## Appendix: Thermal sticking of germane above a translational threshold

### Model and conventions

Germane, GeH₄, at 350 °C stands over a germanium wafer at the same temperature. The $z$ axis points from the gas into the wafer, so arriving molecules have $v_z>0$. Their velocities follow the Maxwell distribution at the gas temperature $T_g$, without drift:

$$f(\mathbf v)=\left(\frac{m}{2\pi k_BT_g}\right)^{3/2}e^{-mv^2/2k_BT_g}.$$

Here $m$ is the molecular mass and $n$ the number density of the gas. The sticking probability $S$ is the reactive flux divided by the incident flux. A molecule reacts with probability 1 if its controlling energy exceeds $E_0$, and with probability 0 otherwise. Two criteria are compared:

- **Normal energy:** $\tfrac12mv_z^2>E_0$.
- **Total translational energy:** $\tfrac12mv^2>E_0$.

Internal energy, surface coverage and surface temperature do not enter the criteria. The threshold is an assumed $E_0=$ 0.3 eV, the same for both, so the numbers below belong to the model. With $x=E_0/k_BT_g$ and $T_g=$ 350 K + 273.15 K = 623.15 K, the reduced threshold is $x=$ 5.59.

### Wrong attempt: averaging over the bulk gas

**This derivation is wrong, and so are its results, marked by the superscript w.**

The sticking probability is taken as the fraction of molecules in the gas that lie above the threshold:

$$S^{\rm w}=\frac{\int_{v_z>0,\;E>E_0}f\,d^3v}{\int_{v_z>0}f\,d^3v}.\tag{1}$$

Here $E$ is the controlling energy. For the normal criterion, the integrals over $v_x$ and $v_y$ cancel, leaving

$$S_n^{\rm w}=2\sqrt{\frac{m}{2\pi k_BT_g}}\int_{\sqrt{2E_0/m}}^{\infty}e^{-mv_z^2/2k_BT_g}\,dv_z=\operatorname{erfc}\sqrt{x}.\tag{2}$$

For the total criterion, the bulk speed distribution is written in terms of $\varepsilon=mv^2/2k_BT_g$ and integrated by parts:

$$S_t^{\rm w}=\frac{2}{\sqrt\pi}\int_x^\infty\sqrt{\varepsilon}\,e^{-\varepsilon}\,d\varepsilon=\operatorname{erfc}\sqrt{x}+2\sqrt{\frac{x}{\pi}}\,e^{-x}.\tag{3}$$

In the stated setting these give $S_n^{\rm w}=$ 8.30 × 10⁻⁴ and $S_t^{\rm w}=$ 0.0108.

### The symptom: missing energy

For a unit step at $E_0$, $S(E_0)$ is the fraction of arriving molecules whose controlling energy exceeds $E_0$. Its integral over all thresholds is therefore the mean controlling energy per arriving molecule:

$$\int_0^\infty S(E_0)\,dE_0=\langle E\rangle_{\rm arriving}.\tag{4}$$

Inserting (2) and (3) gives $\tfrac12k_BT_g$ for the normal energy and $\tfrac32k_BT_g$ for the total energy.

The energy flux through a plane provides an independent value. The normal energy carried per crossing molecule is

$$\frac{\int_0^\infty v_z\left(\tfrac12mv_z^2\right)e^{-mv_z^2/2k_BT_g}\,dv_z}{\int_0^\infty v_z\,e^{-mv_z^2/2k_BT_g}\,dv_z}=k_BT_g.$$

The two tangential components are independent of $v_z$ and add $\tfrac12k_BT_g$ each, so the total is $2k_BT_g$. Under both criteria the attempt has lost $\tfrac12k_BT_g$ per arriving molecule, which is 26.8 meV here.

### The faulty line

The fault is equation (1). It counts molecules present in a volume, whereas $S$ refers to molecules that strike an area. During a time $dt$, molecules with normal velocity $v_z$ reach the area $A$ from a column of volume $Av_z\,dt$. Each velocity class must therefore carry the weight $v_z$ in both numerator and denominator:

$$S=\frac{\int_{v_z>0,\;E>E_0}v_z f\,d^3v}{\int_{v_z>0}v_z f\,d^3v}.\tag{5}$$

The integrals in (2) and (3) are evaluated correctly; they answer a different question.

### Mended derivation

The incident flux is

$$J=n\int_{v_z>0}v_zf\,d^3v=n\sqrt{\frac{k_BT_g}{2\pi m}}.\tag{6}$$

**Normal energy.** The factor $v_z$ makes the integrand an exact derivative. The reactive flux is

$$R_n=n\sqrt{\frac{m}{2\pi k_BT_g}}\int_{\sqrt{2E_0/m}}^\infty v_z\,e^{-mv_z^2/2k_BT_g}\,dv_z=J\,e^{-x},$$

and hence

$$\boxed{S_n=e^{-E_0/k_BT_g}}\tag{7}$$

**Total energy.** In spherical coordinates $v_z=v\cos\theta$, and the integral of $\cos\theta$ over the incoming hemisphere of directions is $\pi$. Thus

$$R_t=n\pi\left(\frac{m}{2\pi k_BT_g}\right)^{3/2}\int_{\sqrt{2E_0/m}}^\infty v^3e^{-mv^2/2k_BT_g}\,dv.$$

The substitution $\varepsilon=mv^2/2k_BT_g$ gives $v^3dv=2(k_BT_g/m)^2\varepsilon\,d\varepsilon$. The prefactors then combine to $J$:

$$R_t=J\int_x^\infty\varepsilon\,e^{-\varepsilon}\,d\varepsilon=J(1+x)e^{-x},$$

and hence

$$\boxed{S_t=\left(1+\frac{E_0}{k_BT_g}\right)e^{-E_0/k_BT_g}}\tag{8}$$

The additional term $xe^{-x}$ comes from molecules whose normal energy is below $E_0$ but whose tangential energy supplies the difference. In the incident flux, the reduced normal energy $\varepsilon_n$ and the reduced tangential energy each have an exponential distribution, so this contribution is

$$\int_0^x e^{-\varepsilon_n}e^{-(x-\varepsilon_n)}\,d\varepsilon_n=xe^{-x}.$$

Inserting (7) and (8) into (4) now gives $k_BT_g$ and $2k_BT_g$, in agreement with the energy flux.

### Size of the error

For a germane partial pressure of 1 Pa, the ideal-gas law $p=nk_BT_g$ turns (6) into $J=p/\sqrt{2\pi mk_BT_g}$. With $m=$ 76.66 amu, the incident flux is 1.21 × 10¹⁸ cm⁻² s⁻¹. The two averages then give:

| Quantity | Normal energy | Total energy |
|---|---:|---:|
| Wrong sticking probability $S^{\rm w}$ | 8.30 × 10⁻⁴ | 0.0108 |
| Mended sticking probability $S$ | 0.00375 | 0.0247 |
| Ratio $S/S^{\rm w}$ | 4.52 | 2.28 |
| Wrong reactive flux (cm⁻² s⁻¹) | 1.00 × 10¹⁵ | 1.30 × 10¹⁶ |
| Mended reactive flux (cm⁻² s⁻¹) | 4.52 × 10¹⁵ | 2.98 × 10¹⁶ |

The direction of the error follows from dividing (5) by (1). With averages taken over the bulk distribution for $v_z>0$,

$$\frac{S_n}{S_n^{\rm w}}=\frac{\langle v_z\rangle_{\rm above}}{\langle v_z\rangle},\qquad
\frac{S_t}{S_t^{\rm w}}=\frac{\langle v\rangle_{\rm above}}{\langle v\rangle}.$$

In the second ratio, the mean of $\cos\theta$ is the same at every speed and cancels. For $E_0>0$, molecules above the threshold are faster in the controlling velocity than those below it. Both ratios therefore exceed 1, and the bulk average underestimates sticking.

The slip also distorts a threshold inferred from a sticking probability. If the mended values in the table are treated as data and inverted with (2) and (3), the inferred thresholds are 0.226 eV for the normal criterion and 0.252 eV for the total criterion, instead of 0.3 eV. Both are too low: the wrong expressions decrease with $E_0$ and lie below the mended ones, so they reach a given sticking probability at a smaller threshold.

The threshold $E_0$ is varied in the plot, with the gas temperature held at 350 °C and the sticking probability on a logarithmic scale. Under each criterion the wrong and mended curves start together at $E_0=0$, and the wrong one then falls ever further below the mended one. The vertical line marks the assumed threshold of 0.3 eV.

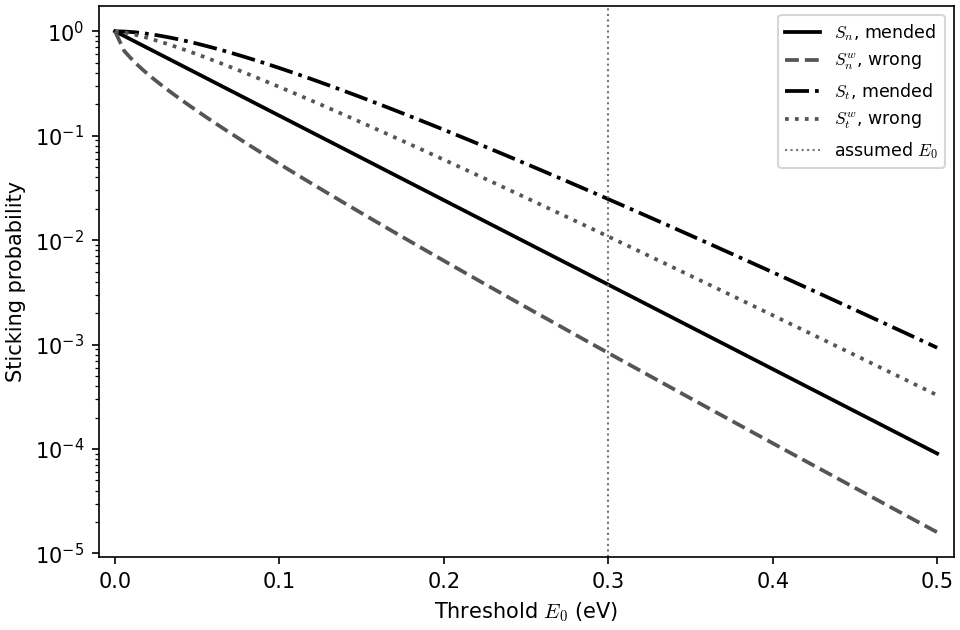

